# Appendix: Oxygen chemical potential window and the formation energy of the neutral oxygen vacancy

For a stable oxide $M_xO_y$ the oxygen chemical potential, measured from half the energy of an O$_2$ molecule, is confined to an interval of width at most $|\Delta H_f|/y$. The formation energy of a neutral oxygen vacancy shifts one for one with this potential, so it varies by at most the same amount. Both statements are derived below, and the position of an oxygen anneal inside the interval is then calculated.

## 1. Premises and conventions

1. The oxide exchanges atoms with reservoirs of metal and oxygen at chemical potentials $\mu_M$ and $\mu_O$, given per atom.
2. Each solid phase is represented by its energy per formula unit at zero temperature and zero pressure, zero-point energy included. These energies are $g_{ox}$ for $M_xO_y$, $g_M$ for the elemental metal (per atom) and $g_{ab}$ for a competing compound $M_aO_b$. The thermal parts of the solids' free energies are left out of the model.
3. $E_{O_2}$ is the energy of one isolated O$_2$ molecule at rest in its ground state, zero-point energy included.
4. The vacancies are neutral and do not interact. Removing an oxygen atom therefore exchanges no electrons with a reservoir, and no Fermi-level term appears.

The chemical potentials are measured from the elements:

$$\Delta\mu_M=\mu_M-g_M,\qquad \Delta\mu_O=\mu_O-\tfrac12E_{O_2}. \tag{A1}$$

The formation enthalpy per formula unit is counted negative when the oxide lies below its elements. At zero temperature and pressure, enthalpy equals energy, so

$$\Delta H_f=g_{ox}-x\,g_M-\tfrac{y}{2}E_{O_2}, \tag{A2}$$

and likewise $\Delta H_{ab}=g_{ab}-a\,g_M-\tfrac b2E_{O_2}$ for the compound $M_aO_b$.

## 2. Stability conditions

Forming one formula unit of $M_aO_b$ from the reservoirs changes the grand potential by

$$\omega_{ab}=g_{ab}-a\mu_M-b\mu_O. \tag{A3}$$

Forming $n$ units changes it by $n\,\omega_{ab}$. If $\omega_{ab}<0$, the phase lowers the grand potential further with every unit and keeps growing. An equilibrium without such growth therefore requires $\omega_{ab}\ge0$ for every competing phase.

For the oxide itself, a positive value would make it dissolve into the reservoirs, and a negative value would make it grow without limit. Its coexistence with the reservoirs requires the value zero:

$$g_{ox}=x\mu_M+y\mu_O.$$

Inserting (A1) gives

$$g_{ox}=x\,g_M+\tfrac y2E_{O_2}+x\,\Delta\mu_M+y\,\Delta\mu_O,$$

and with (A2) this becomes

$$x\,\Delta\mu_M+y\,\Delta\mu_O=\Delta H_f. \tag{A4}$$

One of the two potentials is thus free, and $\Delta\mu_O$ is chosen as the independent one.

## 3. The window set by the elements

**Upper end.** For the phase of isolated O$_2$ molecules at rest, the stability condition reads $E_{O_2}-2\mu_O\ge0$. By (A1) this is

$$\Delta\mu_O\le0. \tag{A5}$$

**Lower end.** For the elemental metal, the condition reads $g_M-\mu_M\ge0$, hence $\Delta\mu_M\le0$. Solving (A4) for the metal potential gives

$$\Delta\mu_M=\frac{\Delta H_f-y\,\Delta\mu_O}{x}\le0.$$

Since $x$ and $y$ are positive, it follows that $y\,\Delta\mu_O\ge\Delta H_f$. Together with (A5),

$$\boxed{\;\frac{\Delta H_f}{y}\le\Delta\mu_O\le0\;} \tag{A6}$$

The interval has a nonzero width if $\Delta H_f<0$. Its lower end is the metal-rich limit, where oxide and metal coexist. Its upper end is the oxygen-rich limit.

## 4. Competing compounds

A further compound $M_aO_b$ adds the condition $\omega_{ab}\ge0$, which in the measured potentials reads

$$a\,\Delta\mu_M+b\,\Delta\mu_O\le\Delta H_{ab}.$$

Eliminating $\Delta\mu_M$ with (A4) and multiplying by $x$ gives

$$(bx-ay)\,\Delta\mu_O\le x\,\Delta H_{ab}-a\,\Delta H_f. \tag{A7}$$

For a compound poorer in oxygen than the oxide, $b/a<y/x$, so $bx-ay$ is negative. Division by it reverses the inequality:

$$\Delta\mu_O\ge\frac{a\,\Delta H_f-x\,\Delta H_{ab}}{ay-bx}. \tag{A8}$$

For a compound richer in oxygen, $bx-ay$ is positive and (A7) gives an upper bound instead.

The bound (A8) narrows the window if it lies above $\Delta H_f/y$. Multiplying that requirement by the positive quantity $y(ay-bx)$ gives

$$ay\,\Delta H_f-xy\,\Delta H_{ab}>ay\,\Delta H_f-bx\,\Delta H_f .$$

The terms $ay\,\Delta H_f$ cancel. For $b>0$, division by $-xyb$ then leaves

$$\frac{\Delta H_{ab}}{b}<\frac{\Delta H_f}{y}. \tag{A9}$$

A suboxide therefore raises the lower end if its formation enthalpy per oxygen atom is more negative than that of the oxide.

Each added condition removes part of the interval (A6) or leaves it unchanged. None can extend it, so $|\Delta H_f|/y$ is an upper bound on the width for any set of competing phases.

## 5. The vacancy formation energy

Let $E_{perf}$ be the energy of a large perfect crystal with $N_M$ metal and $N_O$ oxygen atoms. Let $E_{def}$ be the energy of the same crystal after one oxygen atom has been removed and the remaining atoms have relaxed. The formation energy is the difference of the two grand potentials:

$$E_f=\left[E_{def}-\mu_MN_M-\mu_O(N_O-1)\right]-\left[E_{perf}-\mu_MN_M-\mu_ON_O\right].$$

The terms in $N_M$ and $N_O$ cancel, leaving

$$E_f=E_{def}-E_{perf}+\mu_O .$$

With (A1) this is

$$E_f(\Delta\mu_O)=E_f^{rich}+\Delta\mu_O,\qquad E_f^{rich}=E_{def}-E_{perf}+\tfrac12E_{O_2}. \tag{A10}$$

The crystal energies do not depend on the reservoirs, so $E_f$ is linear in $\Delta\mu_O$ with slope one. Applying (A6) gives

$$\boxed{\;E_f^{rich}-\frac{|\Delta H_f|}{y}\le E_f\le E_f^{rich}\;} \tag{A11}$$

The spread equals $|\Delta H_f|/y$ if the elements alone limit the window, and it is smaller if a competing compound narrows it.

The lower value in (A11) can be checked by following the removed atom. In the metal-rich limit, that atom reacts with $x/y$ metal atoms to form $1/y$ formula units of new oxide. The energy of this process is

$$E_{def}-E_{perf}+\frac{g_{ox}-x\,g_M}{y}.$$

Equation (A2) gives $(g_{ox}-x\,g_M)/y=\tfrac12E_{O_2}+\Delta H_f/y$. The reaction energy is therefore $E_f^{rich}+\Delta H_f/y$, in agreement with (A11).

## 6. Where an oxygen anneal lies in the window

During an anneal, the oxide is taken to be in equilibrium with O$_2$ gas at temperature $T$ and pressure $p$. Exchanging one molecule for two oxygen atoms then leaves the total free energy unchanged, so $2\mu_O=\mu_{O_2}(T,p)$.

The gas is modelled as ideal, with harmonic vibration and rigid rotation. For $N$ identical molecules in volume $V$, the partition function is $q^N/N!$, where $q$ is that of one molecule with energies counted from $E_{O_2}$. Stirling's formula for large $N$ gives the free energy

$$F=NE_{O_2}-k_BT\left[N\ln\frac qN+N\right].$$

Differentiation at fixed $T$ and $V$ yields

$$\mu_{O_2}=\frac{\partial F}{\partial N}=E_{O_2}-k_BT\ln\frac qN. \tag{A12}$$

The factors of $q$ are as follows.

- **Translation.** The momentum integral is $\frac{V}{h^3}\int_0^\infty4\pi P^2e^{-P^2/2mk_BT}\,dP=V/\lambda^3$, with $\lambda=h/\sqrt{2\pi mk_BT}$ and $m$ the mass of the molecule.
- **Rotation.** The levels $k_B\theta_rJ(J+1)$ have degeneracy $2J+1$. The two nuclei are taken as identical and spinless, so exchange symmetry admits one parity of $J$. For $T\gg\theta_r$ the sum becomes half the integral over all $J$, which is $T/(2\theta_r)$.
- **Vibration.** Levels spaced by $k_B\theta_v$ and counted from the ground level form a geometric series with sum $1/(1-e^{-\theta_v/T})$.
- **Electron spin.** The ground level contributes its degeneracy $g_s$, and excited electronic levels are left out of the model.

The ideal gas law gives $V/N=k_BT/p$. Inserting the factors into (A12) gives

$$\Delta\mu_O(T,p)=\tfrac12k_BT\ln\frac{p}{p_0(T)},\qquad p_0(T)=\frac{k_BT}{\lambda^3}\,\frac{g_s\,T}{2\theta_r}\,\frac{1}{1-e^{-\theta_v/T}}. \tag{A13}$$

Within this gas model, (A5) is satisfied for $p\le p_0(T)$. At fixed temperature, a change of pressure from $p_1$ to $p_2$ shifts the formation energy by

$$E_f(p_2)-E_f(p_1)=\tfrac12k_BT\ln\frac{p_2}{p_1}. \tag{A14}$$

The vacancy fraction follows by minimising the free energy per oxygen site. Let a fraction $v$ of the sites be vacant, with a nondegenerate vacancy ground state. Counting the arrangements with Stirling's formula gives

$$f(v)=vE_f+k_BT\left[v\ln v+(1-v)\ln(1-v)\right].$$

Setting $f'(v)=E_f+k_BT\ln\frac{v}{1-v}$ to zero gives

$$\frac{v}{1-v}=e^{-E_f/k_BT}=\sqrt{\frac{p_0}{p}}\;e^{-E_f^{rich}/k_BT}. \tag{A15}$$

The second derivative, $k_BT/[v(1-v)]$, is positive, so this is a minimum. At fixed temperature, the ratio of vacant to occupied sites varies as $p^{-1/2}$.

## 7. Numerical illustration: a dioxide annealed in oxygen

The illustration uses a model dioxide $MO_2$ with the composition of ZrO$_2$, so $x=1$ and $y=2$. Its assumed formation enthalpy is −11 eV per formula unit, and its assumed oxygen-rich vacancy formation energy is 6 eV. The results belong to this model and are not material values of ZrO$_2$.

The gas has molecular mass 32 amu and the assumed parameters $\theta_r=$ 2 K, $\theta_v=$ 2000 K and $g_s=$ 3. The anneal is at 1000 K, at a pressure of either 10⁵ Pa or 0.1 Pa.

**Window.** With the elements as the sole competitors, (A6) puts the lower end at $\Delta H_f/2=$ -5.50 eV. The vacancy formation energy can therefore vary by 5.50 eV.

**Anneal.** Equation (A13) gives $\Delta\mu_O$ at the two pressures, and (A10) gives the formation energies:

| Condition | $\Delta\mu_O$ (eV) | $E_f$ (eV) |
|---|---:|---:|
| Oxygen-rich limit | 0 | 6.00 |
| O$_2$ at 10⁵ Pa | -1.10 | 4.90 |
| O$_2$ at 0.1 Pa | -1.70 | 4.30 |
| Metal-rich limit | -5.50 | 0.50 |

Both anneals lie inside the window. Lowering the pressure from the first value to the second reduces $E_f$ by 0.60 eV, which is 11 % of the full window. By (A15), the ratio of vacant to occupied oxygen sites rises by a factor of 1000.

How far into the window does an oxygen anneal move as its temperature rises? The plot shows $\Delta\mu_O$ from (A13) against $T$ at fixed pressures of 10⁵ Pa and 0.1 Pa, with the gas parameters given above and the two limits set by the elements. Both curves fall with temperature, the low-pressure one more steeply, but even at the hottest point plotted they stay well above the metal-rich limit.

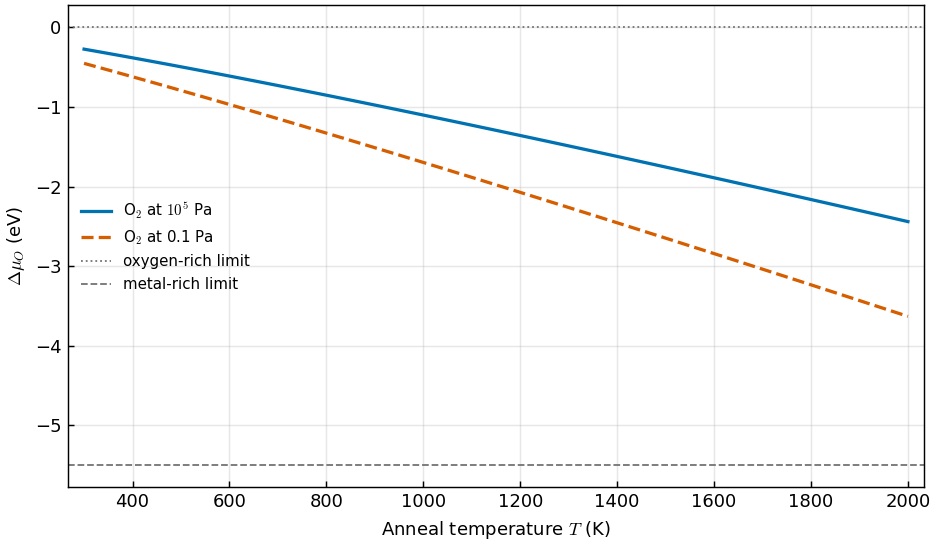

**Competing suboxide.** Now let the model also contain a monoxide $MO$ with an assumed formation enthalpy of −5.8 eV per formula unit. This is more negative per oxygen atom than the dioxide's value, so (A9) is met. Equation (A8) with $a=b=1$ raises the lower end to $\Delta H_f-\Delta H_{MO}=$ -5.20 eV. The formation energy at that end is 0.80 eV, and its possible variation shrinks from 5.50 eV to 5.20 eV.